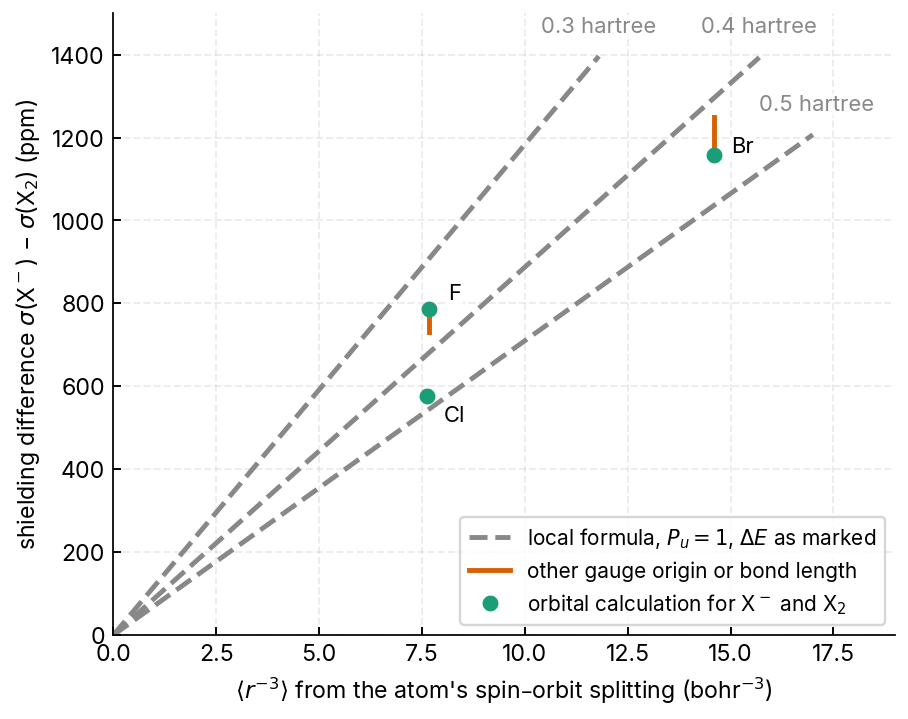

**Figure 1.** Nuclear shielding difference between the halide ion X⁻ and the molecule X₂, against the valence-p average $\langle r^{-3}\rangle$ of the neutral atom, obtained from its calculated spin–orbit splitting. Teal points: nonrelativistic local-density orbital calculations. Orange bars: changes on moving the gauge origin (the reference point for the magnetic vector potential) to the bond midpoint or, for F, also on shortening the bond; the Cl bar is hidden by its marker. Dashed lines: $\Delta\sigma=2\alpha^2\langle r^{-3}\rangle P_u/(3\Delta E)$, with $\alpha$ the fine-structure constant, $\Delta E$ an effective excitation energy and $P_u=1$ the imbalance of a p shell with populations 2, 2, 1.

The splitting of an atomic level and the shielding of a nucleus in a molecule share a weighting: both depend on how much valence-electron density lies close to the nucleus, through $\langle r^{-3}\rangle$. The splitting also contains the effective nuclear charge, which was divided out to obtain the horizontal axis of Fig. 1. The vertical axis compares a full p shell, which has no paramagnetic term about its own nucleus, with the unevenly filled shell of the bonded atom. If the filling and $\Delta E$ stayed the same, all three halogens would lie on one straight line through the origin. Cl and Br nearly do. Scaling the Cl difference, about 580 ppm, by the ratio of the horizontal positions predicts $580\times14.6/7.6\approx1110$ ppm for Br, which can be compared with the height of its marker. The orange bar shows that agreement to within a few percent would be partly fortuitous, as does the 8% relativistic excess in the Br value of $\langle r^{-3}\rangle$, which has no counterpart in the shieldings.

F and Cl provide the complementary test, because they stand almost on the same vertical. The radius factor therefore predicts equal shielding differences, and the whole vertical gap between the two markers must come from elsewhere. Shortening the F₂ bond closes only part of it. In the local formula, a steeper line means a smaller $\Delta E$, and the dashed lines bracket the value that each halogen requires; no orange bar crosses into a neighbouring interval. These energies are fitted quantities, however. They also absorb changes in orbital populations, in the radial function on bonding, in neighbouring-atom terms and in the diamagnetic shielding, which the total differences cannot separate. Within this model, in which the finite basis also keeps the last electron of X⁻ bound, atomic fine structure accounts for most of the increase in shielding difference from Cl to Br, but for none of the decrease from F to Cl.